# Supercooled water, and copper past its triple point

Cool water below its triple point without letting ice form, and liquid and vapour can still balance each other, though ice would be more stable than either. Copper metal and its dissolved ion can do the same when acidity, rather than temperature, changes.

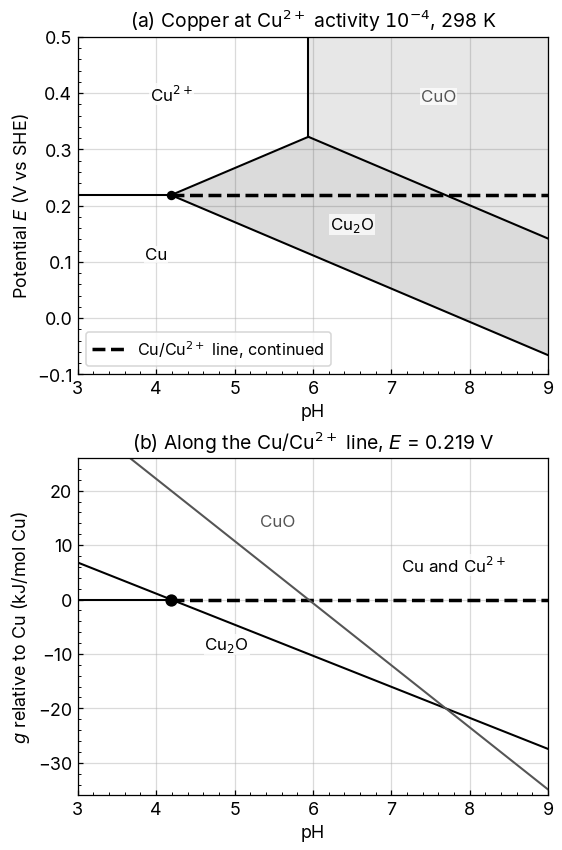

## What carries over

In (a), follow the dashed line right from the dot: it enters the field of a third phase, Cu₂O. Panel (b) shows the free energy $g$ along that line. As with ice, the third phase's advantage starts at zero and grows steadily.

## What changes

Ice forms from water alone. Here metal and ion combine:

$$\mathrm{Cu+Cu^{2+}+H_2O\to Cu_2O+2H^+}$$

How much free energy does this release at pH 6? Read the Cu₂O line in (b) there, then double it, since each Cu₂O holds two copper atoms. You should get roughly 20 kJ per mole of Cu₂O. For water at −10 °C, freezing releases only about $6.0\times10/273\approx0.2$ kJ/mol.

The lines are calculated from rounded formation energies, which leave the dot uncertain by about one pH unit, and your answer by about 11 kJ/mol. Nor does a bigger drop promise a faster start: the oxide must still nucleate, as ice must.